\section*{Spectrum and linewidth of an optoelectronic oscillator}

\textbf{Model and conventions.} Light passes through a silicon modulator and a delay fibre to a photodiode. The photocurrent enters a linear amplifier, whose output drives the modulator through a band-pass filter. The following premises hold in all problems.

\begin{itemize}
\item The total loop delay is $T$. The loop phase places a mode at the oscillation frequency $f_0$, and $f$ is the offset from $f_0$.
\item The filter has constant transmission for $|f|<1/(2T)$ and zero transmission outside. All powers and spectra refer to this band, which holds one mode.
\item The complex envelope $a(t)$ describes the signal at the amplifier input, noise included, scaled so that $\langle|a|^2\rangle=P$ is the power there.
\item White noise $n(t)$, independent of the circulating signal, enters at the amplifier input. Its one-sided radio-frequency power density is $\rho$, so its envelope has density $\rho$ at offsets of either sign.
\item The modulator compresses the gain according to the mean power. In the steady state the round-trip amplitude gain is therefore a constant $g$ with $0<g<1$, the same for both quadratures of the envelope.
\end{itemize}

The noise-to-carrier density is $d=\rho/P$, with the unit $1/\mathrm{Hz}=\mathrm{s}$. The Fourier factor is $e^{-i2\pi ft}$.

\section*{Problem 1: Noise circulating in the loop}

Find the power density $S_a(f)$ of the envelope for a given gain $g$.

\textbf{Solution.} The envelope at the amplifier input is the signal of one round trip earlier, multiplied by $g$, plus fresh noise:
\begin{equation}
a(t)=g\,a(t-T)+n(t).
\end{equation}
Repeated insertion gives a sum over earlier noise contributions,
\begin{equation}
a(t)=\sum_{k=0}^{\infty}g^k\,n(t-kT),
\end{equation}
which converges because $g<1$. A delay $kT$ multiplies the Fourier component at $f$ by $e^{-i2\pi fkT}$. The noise is thus filtered by
\begin{equation}
H(f)=\sum_{k=0}^{\infty}g^k e^{-i2\pi fkT}=\frac{1}{1-g\,e^{-i2\pi fT}} .
\end{equation}
The power density is $\rho|H|^2$:
\begin{equation}
S_a(f)=\frac{\rho}{1+g^2-2g\cos(2\pi fT)} .
\end{equation}
The denominator is smallest at $f=0$, where it equals $(1-g)^2$. The noise adds up in phase at the mode, and the peak grows without bound as $g\to1$.

\section*{Problem 2: Power balance and saturated gain}

(a) Find the power $P$ in the filter band. (b) Express $g$ through $d$ and $T$. (c) Let the compressed power gain $g^2(P)$ be a continuous, strictly decreasing function that starts above 1 at $P=0$ and tends to 0 for large $P$. Show that there is one steady state.

\textbf{Solution.} (a) The band $|f|<1/(2T)$ is one full period of $H(f)$. Over one period the cross terms of the Fourier series average to zero, so
\begin{equation}
T\int_{-1/(2T)}^{1/(2T)}|H(f)|^2\,df=\sum_{k=0}^{\infty}g^{2k}=\frac{1}{1-g^2}.
\end{equation}
Multiplication by $\rho/T$ gives
\begin{equation}
P=\int_{-1/(2T)}^{1/(2T)}S_a\,df=\frac{\rho}{T(1-g^2)} .
\end{equation}

(b) Written as $P=g^2P+\rho/T$, this is a power balance. Each round trip returns the fraction $g^2$ of the power, and the noise in the band supplies the remainder $\rho/T$. Division by $P$ yields
\begin{equation}
1-g^2=\frac{d}{T},\qquad g=\sqrt{1-\frac{d}{T}} .
\end{equation}
The saturated gain thus lies below 1 by an amount that the noise fixes.

(c) The steady state requires $P\,[1-g^2(P)]=\rho/T$. The left side is not positive while $g^2(P)\ge1$. Beyond the power at which $g^2=1$, both factors are positive and strictly increasing. Their product rises continuously from zero without bound and takes the value $\rho/T$ once. This fixes $P$ and $g$ together.

\section*{Problem 3: Normalised spectrum}

Let $S(f)=S_a(f)/P$. (a) Give $S$ in terms of $d$ and $T$. (b) Derive its form near the mode, for $d\ll T$ and $2\pi|f|T\ll1$. (c) Find the area under this near-mode form when it is extended to all $f$.

\textbf{Solution.} (a) With $\rho/P=d$ and the gain from Problem 2,
\begin{equation}
S(f)=\frac{d}{2-\dfrac{d}{T}-2\sqrt{1-\dfrac{d}{T}}\,\cos(2\pi fT)} .
\end{equation}
By construction its integral over the filter band is 1.

(b) The identity $\cos\theta=1-2\sin^2(\theta/2)$ splits the denominator into two non-negative terms:
\begin{equation}
1+g^2-2g\cos(2\pi fT)=(1-g)^2+4g\sin^2(\pi fT).
\end{equation}
From $1-g^2=d/T$ follows
\begin{equation}
1-g=\frac{d/T}{1+g}.
\end{equation}
For $d/T\to0$ the gain tends to 1, so the ratio of $1-g$ to $d/(2T)$ tends to 1. If $2\pi fT\to0$ as well, the ratio of $4g\sin^2(\pi fT)$ to $(2\pi fT)^2$ also tends to 1. Since both terms are non-negative, the ratio of the sums has the same limit. Hence
\begin{equation}
S(f)\simeq\frac{d}{\left(\dfrac{d}{2T}\right)^2+(2\pi fT)^2} .
\end{equation}
This is the Yao--Maleki spectrum near a mode, a Lorentzian with the peak value $S(0)=4T^2/d$.

The step from the full spectrum to the Lorentzian requires both $d\ll T$ and $2\pi|f|T\ll1$. The figure shows both forms of $S/T$ against $fT$ up to the band edge, for the fixed ratios $d/T=1/20$ and $d/T=1/2$. For the smaller ratio they nearly coincide close to the mode and separate towards the band edge, where the full spectrum lies higher; for the larger ratio the Lorentzian also overestimates the peak visibly.

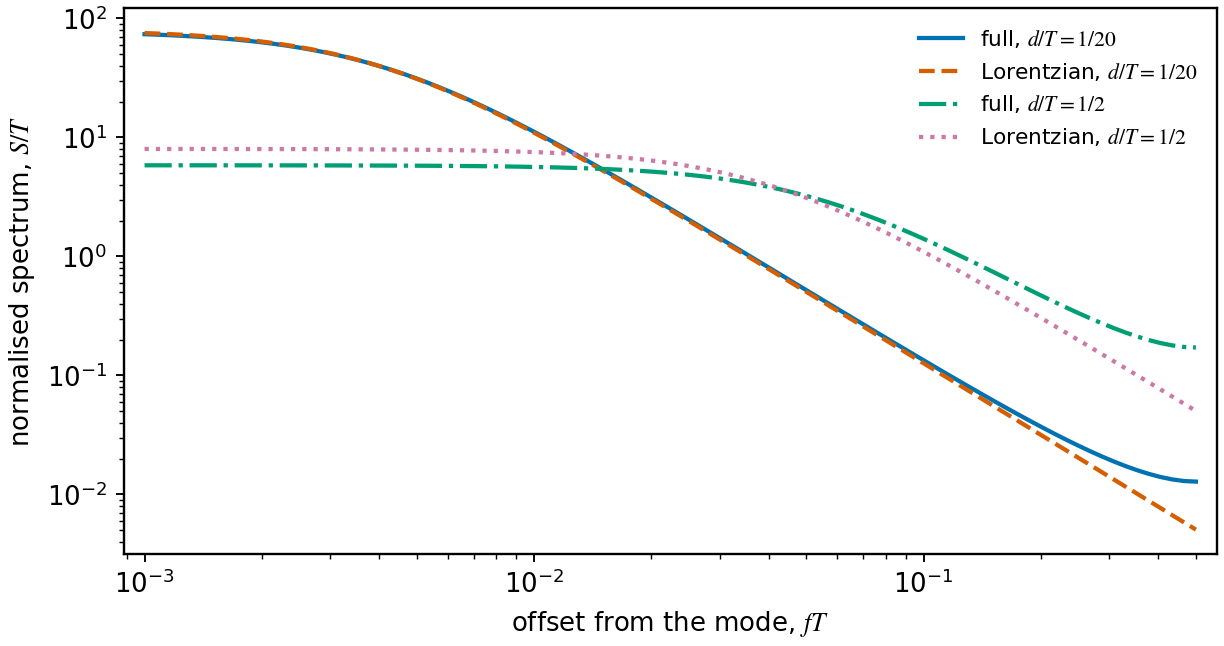

(c) For positive $A$ and $B$ one has $\int_{-\infty}^{\infty}df/(A^2+B^2f^2)=\pi/(AB)$. Here $A=d/(2T)$ and $B=2\pi T$, so $AB=\pi d$ and
\begin{equation}
\int_{-\infty}^{\infty}\frac{d\;df}{(d/2T)^2+(2\pi fT)^2}=1 .
\end{equation}
The Lorentzian therefore carries the same total power as the full spectrum in its band.

\section*{Problem 4: Linewidth}

(a) Find the full width at half maximum $\Delta f$ of the near-mode spectrum. (b) Find the width of the full spectrum and its first correction in $d/T$.

\textbf{Solution.} (a) The Lorentzian falls to half its peak where the two terms of its denominator are equal:
\begin{equation}
2\pi|f|T=\frac{d}{2T}\quad\Rightarrow\quad |f|=\frac{d}{4\pi T^2}.
\end{equation}
The full width is twice this offset:
\begin{equation}
\Delta f=\frac{d}{2\pi T^2} .
\end{equation}
One factor $1/T$ comes from the mode spacing. The other comes from the power balance, in which the noise power per band is $\rho/T$.

(b) For the full spectrum the half-maximum condition is $4g\sin^2(\pi fT)=(1-g)^2$. It has a solution if $(1-g)^2\le4g$, that is, for $g\ge3-2\sqrt2$. The width is then
\begin{equation}
\Delta f_{\mathrm{full}}=\frac{2}{\pi T}\arcsin\frac{1-g}{2\sqrt g} .
\end{equation}
Put $\varepsilon=d/T$. Then $1-g=\varepsilon/2+\varepsilon^2/8+\dots$ and $\sqrt g=1-\varepsilon/4+\dots$, so
\begin{equation}
\frac{1-g}{2\sqrt g}=\frac{\varepsilon}{4}\left(1+\frac{\varepsilon}{2}+\dots\right).
\end{equation}
The arcsine differs from its argument first in third order. Therefore
\begin{equation}
\Delta f_{\mathrm{full}}=\frac{d}{2\pi T^2}\left(1+\frac{d}{2T}+\dots\right).
\end{equation}

\section*{Problem 5: Coherence over many round trips}

Find the correlation $C(NT)=\langle a^*(t)\,a(t+NT)\rangle$ for integer $N\ge0$, and the time in which it falls to $1/e$ of its initial value when $d\ll T$.

\textbf{Solution.} In the band of width $1/T$ the noise has the correlation
\begin{equation}
\langle n^*(t)\,n(t+\tau)\rangle=\rho\int_{-1/(2T)}^{1/(2T)}e^{i2\pi f\tau}df=\rho\,\frac{\sin(\pi\tau/T)}{\pi\tau}.
\end{equation}
It vanishes at every non-zero multiple of $T$. The fresh noise at $t+NT$ with $N\ge1$ is thus uncorrelated with $a(t)$, which contains noise from $t,\,t-T,\,t-2T,\dots$ The loop equation then gives $C(NT)=g\,C((N-1)T)$, and
\begin{equation}
C(NT)=P\,g^N .
\end{equation}
The factor $1/e$ is reached after $N_c=1/\ln(1/g)$ round trips, with $N_c$ treated as continuous. Since $\ln(1/g)=-\tfrac12\ln(1-d/T)\simeq d/(2T)$,
\begin{equation}
N_c\simeq\frac{2T}{d},\qquad \tau_c=N_cT\simeq\frac{2T^2}{d}=\frac{1}{\pi\,\Delta f}.
\end{equation}
The narrow line and the long memory of the envelope both follow from the small deficit $1-g$.

\section*{Problem 6: Noise density of the photonic link}

The photodiode delivers a mean current $I_0$ and acts as a current source for the amplifier's input resistance $R$. The in-band current at the amplifier input has the mean square $m^2I_0^2/2$. Three independent white noises enter there: amplifier noise of density $Fk_BT_0$, with noise factor $F$ and reference temperature $T_0$; shot noise of the mean current; and laser intensity noise with relative one-sided density $r$ near $f_0$. Find $d$.

\textbf{Solution.} The carrier power is
\begin{equation}
P=\tfrac12 m^2I_0^2R .
\end{equation}
The one-sided shot-noise current density is $2qI_0$, where $q$ is the elementary charge. The intensity noise gives the current density $rI_0^2$. Both are multiplied by $R$ to obtain power densities, and independent noises add in power:
\begin{equation}
\rho=Fk_BT_0+2qI_0R+rI_0^2R .
\end{equation}
Division by $P$ yields
\begin{equation}
d=\frac{2}{m^2}\left(\frac{Fk_BT_0}{I_0^2R}+\frac{2q}{I_0}+r\right).
\end{equation}
At fixed $m$ and $r$, a larger photocurrent lowers the first two terms, and $d$ tends to the floor $2r/m^2$.

\section*{Problem 7: A 10 GHz oscillator with 100 m of fibre}

A model oscillator runs at 10 GHz with 100 m of fibre. The assumed parameters are: group index $n_g=$ 1.47, mean photocurrent 5 mA, $m=$ 0.8, input resistance 50 $\Omega$, noise factor 4, reference temperature 300 K, and relative intensity noise 10⁻¹⁵ per Hz. The delay outside the fibre is set to zero. Find the linewidth, the coherence time and the spectrum at an offset of 10 kHz.

\textbf{Solution.} \emph{Delay.} The fibre of length $L$ gives
\begin{equation}
T=\frac{n_gL}{c},
\end{equation}
which is 490 ns. The mode spacing, equal to the width of the filter band, is $1/T=$ 2.04 MHz.

\emph{Noise.} The carrier power at the amplifier input is 0.400 mW. The noise densities there are:

\begin{center}
\begin{tabular}{ll}
Contribution & Density (W/Hz)\\
\hline
Amplifier & 1.66 × 10⁻²⁰\\
Shot noise & 8.01 × 10⁻²⁰\\
Laser intensity & 1.25 × 10⁻¹⁸\\
Sum & 1.35 × 10⁻¹⁸
\end{tabular}
\end{center}

The laser's intensity noise is the largest of the three. The ratio of the sum to the carrier power is $d=$ 3.37 × 10⁻¹⁵ per Hz. This gives $d/T=$ 6.87 × 10⁻⁹, so the premise $d\ll T$ is met.

\emph{Linewidth.} The result of Problem 4 is
\begin{equation}
\Delta f=\frac{d}{2\pi T^2},
\end{equation}
with the value 2.23 mHz. The relative correction $d/(2T)$ of the full spectrum is 3.43 × 10⁻⁹. The ratio of linewidth to oscillation frequency is 2.23 × 10⁻¹³. At fixed $d$ and $T$ the linewidth itself does not depend on $f_0$.

\emph{Coherence.} The envelope correlation falls to $1/e$ after 2.91 × 10⁸ round trips, or 143 s.

\emph{Spectrum.} The peak value $4T^2/d$ is 286 per Hz. At the offset of 10 kHz, $2\pi fT=$ 0.0308, which exceeds $d/(2T)$ by a factor of 8.97 × 10⁶. The first term of the Lorentzian denominator can be dropped there:
\begin{equation}
S(f)\simeq\frac{d}{(2\pi fT)^2}.
\end{equation}
The value is -114.50 dB relative to the carrier in a bandwidth of 1 Hz. The full spectrum of Problem 3 gives -114.50 dB.

\emph{Fibre length.} At fixed $d$, doubling the fibre length doubles $T$. The linewidth then falls to one quarter, 0.557 mHz, and the density in the tail also falls to one quarter as long as $2\pi|f|T\ll1$. The mode spacing $1/T$ is halved, and so is the model's filter band, which is one mode spacing wide.